# Electron-phonon coupling of a gold film from a cooling curve

## Data and premises

A gold film of thickness $d=$ 20 nm receives a pulse of incident fluence $F=$ 1 mJ/cm². From the readings below I want three parameters of the two-temperature model: the electronic coefficient $\gamma$, the lattice heat capacity $C_L$ and the coupling $G$. All readings and their errors were made for this exercise and rounded as data are.

- Absorbed fraction of the fluence: $A=$ 0.20 ± 0.01.
- Temperature before the pulse: $T_i=$ 300 K.
- Electron temperature at delay zero: $T_0=$ 1740 K.
- Strain along the film normal, relative to the film before the pulse, after electrons and lattice have equilibrated and the film has stopped ringing: $\varepsilon=$ 0.152 ± 0.003 %.
- Electron temperature at four later delays:

| Delay (ps) | $T_e$ (K) |
|---|---|
| 1 | 1490 |
| 2 | 1230 |
| 4 | 790 |
| 6 | 510 |

Each electron temperature, $T_0$ included, has an error of 10 K. Errors are independent standard deviations, and I carry them to first order. I take $F$, $d$, $T_i$, the delays and the material constants as free of error.

My premises are these. Both temperatures are uniform in the film, and no heat leaves it during the measurement. At delay zero the absorbed energy sits in thermalised electrons, while the lattice is still at $T_i$. Heat capacities are per volume, with $C_e=\gamma T_e$; $\gamma$, $C_L$ and $G$ are constant. Then

$$\gamma T_e\frac{dT_e}{dt}=-G(T_e-T_L),\qquad C_L\frac{dT_L}{dt}=G(T_e-T_L).$$

## Step 1: final temperature from the strain

The film normal is a cube axis, the in-plane strain stays zero, and the surface is free of normal stress. With linear expansion coefficient $\alpha$ and a temperature rise $\Delta T$, Hooke's law for the normal stress reads

$$C_{11}(\varepsilon-\alpha\Delta T)-2C_{12}\,\alpha\Delta T=0
\;\Rightarrow\;
\varepsilon=\kappa\alpha\Delta T,\quad \kappa=1+\frac{2C_{12}}{C_{11}}.$$

I use compiled values for gold: $C_{11}=$ 192.44 GPa and $C_{12}=$ 162.98 GPa (room temperature, listed by D. N. Blaschke), and $\alpha=$ 14.2 ppm/K (293 K, listed by Kaye and Laby Online, NPL). I hold them constant over the temperature rise. This gives $\kappa=$ 2.69 and a common final temperature

$$T_f=T_i+\frac{\varepsilon}{\kappa\alpha},$$

which is 339.7 K, with error $\sigma_f=\sigma_\varepsilon/(\kappa\alpha)=$ 0.78 K. Setting $\kappa=1$ would describe free expansion in all directions and would overstate the temperature rise by the factor $\kappa$.

## Step 2: heat capacities from the energy balance

The absorbed energy density is $u=AF/d=$ 1.00 × 10⁸ J/m³. At delay zero it is all electronic, so

$$u=\frac{\gamma}{2}(T_0^2-T_i^2)\;\Rightarrow\;\gamma=\frac{2u}{T_0^2-T_i^2}.$$

Adding the two rate equations shows that $\gamma T_e^2/2+C_LT_L$ is conserved. Between delay zero and equilibrium this means

$$\frac{\gamma}{2}(T_0^2-T_f^2)=C_L(T_f-T_i).$$

I define the ratio

$$r\equiv\frac{C_L}{\gamma}=\frac{T_0^2-T_f^2}{2(T_f-T_i)},$$

which contains temperatures alone. The numbers are $\gamma=$ 68.1 J/(m³ K²) and $C_L=\gamma r=$ 2.49 × 10⁶ J/(m³ K).

## Step 3: closed cooling law

I first hold the lattice at $T_i$. Separating variables and using $T/(T-T_i)=1+T_i/(T-T_i)$, I get

$$X_\infty(T_e)\equiv(T_0-T_e)+T_i\ln\frac{T_0-T_i}{T_e-T_i}=\frac{G}{\gamma}t.$$

The cooling rate is $(G/\gamma)(1-T_i/T_e)$. For $T_e\gg T_i$ it tends to the constant $G/\gamma$, a linear fall. Close to $T_i$ the excess temperature decays exponentially with time $\gamma T_i/G$.

For the data I let the lattice warm. Conservation of energy gives

$$T_L(T)=T_i+\frac{T_0^2-T^2}{2r}$$

when the electrons are at $T$. The difference $T-T_L(T)$ is a quadratic in $T$ with leading coefficient $1/(2r)$. One root is $T_f$; the roots sum to $-2r$, so the other is $-(T_f+2r)$. Hence

$$T-T_L(T)=\frac{(T-T_f)(T+T_f+2r)}{2r}.$$

Writing $s=G/\gamma$, I separate variables again:

$$st=\int_{T_e}^{T_0}\frac{T\,dT}{T-T_L(T)}.$$

Partial fractions turn the integral into

$$X(T_e)=\frac{r}{r+T_f}\left[T_f\ln\frac{T_0-T_f}{T_e-T_f}+(T_f+2r)\ln\frac{T_0+T_f+2r}{T_e+T_f+2r}\right]=st.$$

As $r\to\infty$ at fixed $T_0$ and $T_i$, $T_f$ tends to $T_i$, the second term tends to $T_0-T_e$, and $X_\infty$ returns.

## Step 4: the coupling from four readings

Each reading gives one value $X_j=X(T_j)$, which should equal $st_j$. A reading error $\delta T_j$ enters as

$$\delta X_j=-g_j\,\delta T_j,\qquad g_j=\frac{T_j}{T_j-T_L(T_j)}.$$

The factor $g_j$ grows as the two temperatures approach each other, so a late reading carries a larger error in $X$.

| Delay (ps) | $T_L$ (K) | $X_j$ (K) | $g_j$ |
|---|---|---|---|
| 1 | 311.0 | 308.6 | 1.26 |
| 2 | 320.7 | 647.8 | 1.35 |
| 4 | 332.8 | 1307 | 1.73 |
| 6 | 337.8 | 1910 | 2.96 |

With weights $w_j=1/g_j^2$, I minimise $\sum_j w_j(X_j-st_j)^2$ and find

$$s=\frac{\sum_j w_jt_jX_j}{\sum_j w_jt_j^2}.$$

The result is $s=$ 323 K/ps, and therefore $G=\gamma s=$ 2.20 × 10¹⁶ W/(m³ K).

The minimum divided by $\sigma_T^2$ is 2.99. For four readings and one fitted parameter its expected value is 3 when reading errors alone are counted. The value found is less than twice that, so I keep the model.

The plot below shows the electron readings with the cooling law for the fitted $s=$ 323 K/ps, and the lattice temperature that follows from the energy balance, with $T_0=$ 1740 K, $T_i=$ 300 K and $T_f=$ 339.7 K held fixed. The electron curve passes close to all the readings; it falls steeply at first and then levels off as it meets the lattice curve, which rises only slightly.

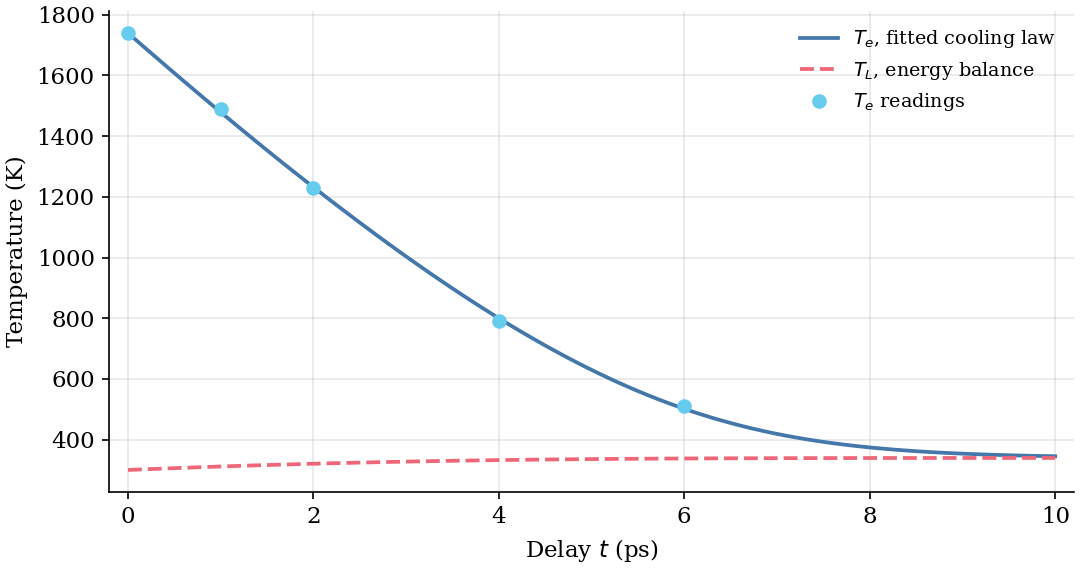

Two shortcuts would have misled me:

- **Slope as coupling.** The first reading gives an average fall of 250 K/ps. This is smaller than $s$, because the cooling rate is $s(T_e-T_L)/T_e$.
- **Cold lattice.** Since $T_L\ge T_i$, the fixed-lattice expression makes $X$ too small. At the last reading the deficit is 5.3 %, and an $s$ taken from that reading would be too small by the same fraction.

## Step 5: how the errors carry through

**Absorbed fraction.** Both $\gamma$ and $C_L$ are proportional to $u$, while $r$ and $s$ do not contain it. So $\gamma$, $C_L$ and $G$ each inherit the full relative error $\sigma_A/A$, and $s$ inherits none.

**Heat capacities.** Differentiating the logarithms of $\gamma$ and $C_L=\gamma r$ gives

$$\frac{\delta\gamma}{\gamma}=\frac{\delta A}{A}-\frac{2T_0\,\delta T_0}{T_0^2-T_i^2},$$

$$\frac{\delta C_L}{C_L}=\frac{\delta A}{A}+\frac{2T_0(T_f^2-T_i^2)\,\delta T_0}{(T_0^2-T_f^2)(T_0^2-T_i^2)}-\left[\frac{1}{T_f-T_i}+\frac{2T_f}{T_0^2-T_f^2}\right]\delta T_f.$$

**Coupling.** $X_j$ depends on $T_0$ through the upper limit of the integral and through $T_L$. It depends on $T_f$ through $T_L$ alone. For this step I write the lattice temperature as

$$T_L(T)=T_i+(T_f-T_i)\frac{T_0^2-T^2}{T_0^2-T_f^2}$$

and differentiate under the integral, with $D=T-T_L(T)$:

$$\frac{\partial X_j}{\partial T_0}=\frac{T_0}{T_0-T_i}+\frac{2T_0(T_f-T_i)}{(T_0^2-T_f^2)^2}\int_{T_j}^{T_0}\frac{T(T^2-T_f^2)}{D^2}\,dT,$$

$$\frac{\partial X_j}{\partial T_f}=\frac{T_0^2+T_f^2-2T_fT_i}{(T_0^2-T_f^2)^2}\int_{T_j}^{T_0}\frac{T(T_0^2-T^2)}{D^2}\,dT.$$

I keep the weights fixed. Their change multiplies the residuals $X_j-st_j$, which are themselves of first order in the errors if the model holds, so the effect is of second order. With $p$ standing for $T_0$ or $T_f$,

$$S_p=\frac{\sum_j w_jt_j\,\partial X_j/\partial p}{\sum_j w_jt_j^2},$$

and the later readings contribute the variance $\sigma_T^2/\sum_j w_jt_j^2$ to $s$. Because $G=\gamma s$,

$$\left(\frac{\sigma_G}{G}\right)^2=\left(\frac{\sigma_A}{A}\right)^2+\left(\frac{S_{T_0}}{s}-\frac{2T_0}{T_0^2-T_i^2}\right)^2\sigma_T^2+\left(\frac{S_{T_f}}{s}\right)^2\sigma_f^2+\frac{\sigma_T^2}{s^2\sum_j w_jt_j^2}.$$

The relative contributions, in percent, are:

| Source | $\gamma$ | $C_L$ | $G$ | $s=G/\gamma$ |
|---|---|---|---|---|
| $A$ | 5.0 | 5.0 | 5.0 | 0 |
| $T_0$ | 1.2 | 0.010 | 0.017 | 1.2 |
| $\varepsilon$ | 0 | 2.0 | 0.067 | 0.067 |
| Later $T_e$ | 0 | 0 | 0.88 | 0.88 |
| Total | 5.1 | 5.4 | 5.1 | 1.5 |

The $T_0$ entry for $G$ comes from a cancellation. A higher $T_0$ means a larger fall in the same time, which raises $s$; for a given $u$ it also lowers $\gamma$. The two sensitivities have opposite signs, and their sum is less than a tenth of either in magnitude. The contributions to $\gamma$ and $s$ must therefore not be combined as though they were independent.

## Inferred parameters

| Parameter | Value | Relative error (%) |
|---|---|---|
| $\gamma$ | 68.1 J/(m³ K²) | 5.1 |
| $C_L$ | 2.49 × 10⁶ J/(m³ K) | 5.4 |
| $G$ | 2.20 × 10¹⁶ W/(m³ K) | 5.1 |

These values belong to the made-up readings. The absorbed fraction supplies more than nine tenths of the variance of $G$, so a better value of $A$ is the improvement that matters most for the coupling.

The late decay follows without $A$. Near equilibrium, the cooling law gives

$$\tau=\frac{C_eC_L}{G(C_e+C_L)}=\frac{rT_f}{s(r+T_f)},\qquad C_e=\gamma T_f,$$

which is 1.04 ps. An error in the absorbed energy rescales $\gamma$, $C_L$ and $G$ together and leaves this time unchanged.